# Residual dose ripple of a scan with delayed speed control

## Premises

An H⁺ beam of ion charge $q$ and current $I(t)=I_0[1+\varepsilon(t)]$ is spread uniformly by the fast scan over a width $W$. Along the slow-scan coordinate $y$ it has a fixed, normalised Gaussian profile $g$ of standard deviation $s$, centred at $x(t)$ on the wafer. We take the scan to be infinitely long and count every arriving ion as dose:

$$D(y)=\frac{1}{qW}\int I(t)\,g\big(y-x(t)\big)\,dt .$$

Closed-loop scanning here means that the speed follows the measured current, without noise, after a pure delay $u$:

$$\dot x=v\,[1+\varepsilon(t-u)] ,$$

where $v$ is the nominal speed. For $|\varepsilon|<1$ the speed stays positive, so $x$ can replace $t$ as the integration variable:

$$\frac{D(y)}{D_0}=\int\frac{1+\varepsilon(t)}{1+\varepsilon(t-u)}\,g(y-x)\,dx ,\qquad D_0=\frac{I_0}{qWv}. \tag{1}$$

With $u=0$ the fraction equals 1 and the dose is uniform. Ripple amplitudes below are half the peak-to-peak value of a sinusoidal component of $D/D_0$.

## The general small-ripple statement

Let $\varepsilon$ be a finite sum of small sinusoids. To first order the fraction in (1) is $1+\varepsilon(t)-\varepsilon(t-u)$ with $t=x/v$, so the components act independently. A component $a\cos\omega t$ contributes

$$a[\cos\omega t-\cos\omega(t-u)]=-2a\sin\frac{\omega u}{2}\,\sin\Big(\omega t-\frac{\omega u}{2}\Big).$$

On the wafer its wavenumber is $k=\omega/v$. Convolution with the Gaussian multiplies it by $G=\exp(-k^2s^2/2)$, leaving the amplitude

$$R=2a\left|\sin\frac{\omega u}{2}\right|\exp\Big(-\frac{\omega^2s^2}{2v^2}\Big). \tag{2}$$

At constant speed the denominator in (1) is absent, and the amplitude is $R_0=aG$. Since $R/R_0=2|\sin(\omega u/2)|$, control makes the ripple worse when $|\sin(\omega u/2)|>1/2$, whatever the beam width. With $f=\omega/2\pi$, these bands are

$$m+\tfrac16<fu<m+\tfrac56 ,\qquad m=0,1,2,\dots$$

## The one-mode model in closed form

The smallest model has a single current mode, $\varepsilon=a\cos\omega t$. It can be solved for $0<a<1$ without expanding in $a$.

Define $\theta=\omega(t-u)$ and the phase lag $\varphi=\omega u$. Integrating the speed, with the origin of $x$ now placed at the beam position at $t=u$, gives

$$\psi\equiv kx=\theta+a\sin\theta .$$

The fraction in (1) is $[1+a\cos(\theta+\varphi)]/(1+a\cos\theta)$, which has period $2\pi$ in $\psi$. Because $d\psi=(1+a\cos\theta)\,d\theta$, its Fourier coefficients are

$$c_n=\big\langle[1+a\cos(\theta+\varphi)]\,e^{-in\psi}\big\rangle ,$$

where the brackets average over one period of $\theta$. Thus $c_0=1$: the mean dose is $D_0$ for any delay.

For $n\ge1$ we need three averages, written with the Bessel function $J_n$ and its derivative $J_n'$ with respect to the argument:

$$\langle e^{-in\psi}\rangle=(-1)^nJ_n(na),$$

$$\langle a\cos\theta\;e^{-in\psi}\rangle=-(-1)^nJ_n(na),$$

$$\langle\sin\theta\;e^{-in\psi}\rangle=i(-1)^nJ_n'(na).$$

The first is Bessel's integral. The second follows because $(1+a\cos\theta)e^{-in\psi}$ is the derivative of a periodic function and averages to zero. The third comes from differentiating the first with respect to $a$. Expanding $\cos(\theta+\varphi)$ then gives

$$c_n=(-1)^n\big[(1-\cos\varphi)J_n(na)-ia\sin\varphi\,J_n'(na)\big].$$

The Gaussian multiplies harmonic $n$ by $G^{n^2}$, so

$$\frac{D(y)}{D_0}=1+2\,\mathrm{Re}\sum_{n\ge1}c_nG^{n^2}e^{inky},$$

with amplitudes $A_n=2|c_n|G^{n^2}$:

$$A_n=4\left|\sin\frac\varphi2\right|G^{n^2}\sqrt{\sin^2\frac\varphi2\,J_n(na)^2+a^2\cos^2\frac\varphi2\,J_n'(na)^2}. \tag{3}$$

## Comparison with the general statement

Inserting $J_1(z)=z/2-z^3/16+\dots$ and $J_2(z)=z^2/8+\dots$ into (3) gives

$$A_1=R\Big[1-\frac{a^2}{8}(2+\cos\varphi)+O(a^4)\Big],\qquad A_2=aG^3R\,[1+O(a^2)].$$

Harmonic $n$ is of order $a^n$, so the first-order term of the model is precisely (2). The factor $|\sin(\varphi/2)|$ multiplies every harmonic. The ripple therefore vanishes, even at finite $a$, when the delay is a whole number of ripple periods.

## Numbers for an H⁺ scan

Take $v$ = 100 mm/s and $u$ = 20 ms. The assumed model parameters are $s$ = 1 mm, $a$ = 0.1, $I_0$ = 1 mA and $W$ = 300 mm. The mean dose is 2.08 × 10¹³ cm⁻², and equations (2) and (3) give:

| $f$ (Hz) | Constant speed, $R_0$ (%) | First order, $R$ (%) | Model, $A_1$ (%) | Model, $A_2$ (%) |
|---|---|---|---|---|
| 2 | 9.921 | 2.487 | 2.478 | 0.24 |
| 5 | 9.518 | 5.883 | 5.862 | 0.50 |
| 15 | 6.414 | 10.38 | 10.36 | 0.27 |
| 25 | 2.912 | 5.824 | 5.817 | 0.014 |
| 45 | 0.1837 | 0.1135 | 0.1131 | 7.0 × 10⁻⁸ |

The largest difference between $A_1$ and $R$ in these rows is 0.37% of $R$.

To first order, the lowest harmful band runs from 8.33 to 41.7 Hz. Solving $A_1=R_0$ in the model puts its lower edge at 8.36 Hz. At 25 Hz the delay is half a period: the wafer moves slowest when the current is highest, and $R=2R_0$.

Constant speed ($R_0$) and closed-loop control ($R$ and $A_1$) are compared in the plot as functions of the ripple frequency, for $v$ = 100 mm/s, $u$ = 20 ms, $s$ = 1 mm and $a$ = 0.1. The first-order and model curves nearly coincide, and both rise above $R_0$ near the marked frequency of 8.33 Hz. They fall below it again near 41.7 Hz, where the Gaussian beam has already smoothed away most of the ripple.

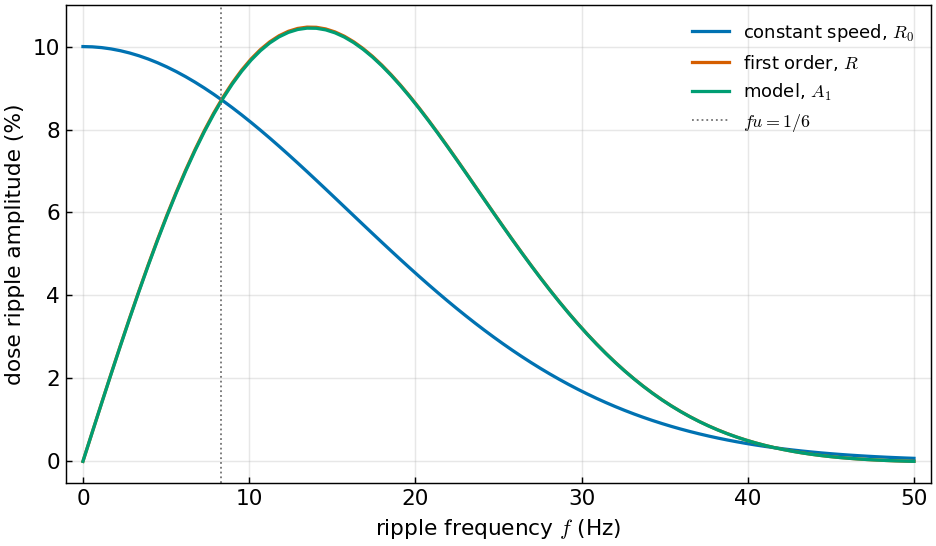

## Worst frequency and delay budget

With $\sigma=s/(vu)$, equation (2) reads $R=2a|\sin(\varphi/2)|\exp(-\sigma^2\varphi^2/2)$. The sine factor takes all its values on $0\le\varphi\le\pi$ and the Gaussian decreases, so the maximum lies in that interval. Setting the derivative to zero gives

$$2\sigma^2\varphi\tan(\varphi/2)=1 .$$

For the assumed beam the worst frequency is 13.7 Hz, where $R$ = 10.5%.

Since $|\sin z|\le|z|$, and $\varphi\exp(-\sigma^2\varphi^2/2)$ peaks at $\varphi=1/\sigma$, the first-order ripple at any frequency obeys

$$R\le a\,\frac{vu}{s}\,e^{-1/2}.$$

To keep $R$ within a tolerance of 1% at every frequency, a delay of at most 1.65 ms is sufficient for this model beam.